# How large are the two spins?

Take two quantum spins of equal size $s$ and exchange their states. This swap can be written as a formula in one quantity, $x$, which measures how far the two spins point the same way. Only a few values of $x$ are allowed. At each of them, the swap either leaves the pair's state as it was ($+1$) or reverses its sign ($-1$). The red dots on the left record which, and the black curve is the simplest polynomial through them all, calculated exactly. The size of the spins has been left out, but the curve gives it away.

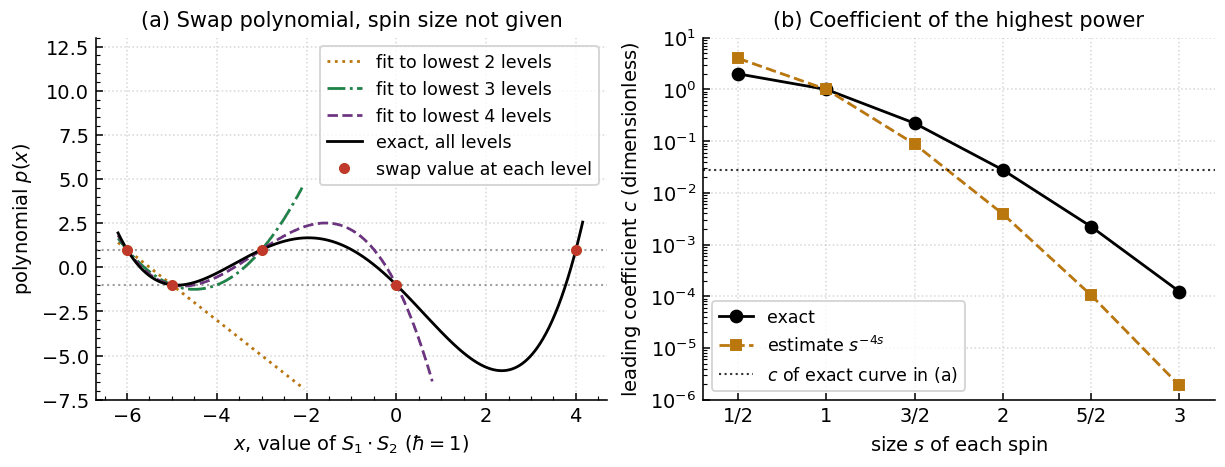

Start by counting the places where the black curve turns from falling to rising or back. Add one, and you have the highest power of $x$ in the formula. Halve that, and you have $s$.

The reason is a matter of transport. Suppose one spin points fully up and the other fully down, $+s$ and $-s$. To swap them, $2s$ units must pass from one to the other, and each factor of $x$ can carry at most one. So the formula needs at least the power $2s$. That power is also enough: the pair's total spin can only be $0,1,\dots,2s$, each value gives one dot, and a curve through $2s+1$ dots needs no power above $2s$. Because the dots alternate between two heights, the curve makes every turn that this power permits. The deep valley on the right is one of these turns. Its depth is not a possible result of a swap, since only the dots are physical.

The curve's finer shape gives a second route to the answer. The purple curve passes through the four leftmost dots but ignores the last. What separates it from the black curve must therefore vanish at those four dots:

$$p_{\text{black}}-p_{\text{purple}}=c\,(x+6)(x+5)(x+3)\,x .$$

Here $c$ is the number in front of the highest power in the black curve. At $x=-2$ the product after $c$ is $4\cdot3\cdot1\cdot(-2)=-24$. Measure the vertical gap between the two curves there and divide it by 24. You should get about 0.03.

Now take that number to the right-hand panel, where the dotted line marks its exact value. Follow the line to the black marker it runs through, and read the spin size below. It agrees with the count of turns.

The same line meets the orange curve between two markers, at a size no spin can have. That curve is a rough estimate which gives every one-unit transfer a strength of $s^2$. For the spins in the left panel, the real transfers are all weaker than that, so a larger $c$ is needed to complete the swap. At their true size, the black marker stands about seven times higher than the orange one: a modest shortfall in each transfer, multiplied over the whole journey.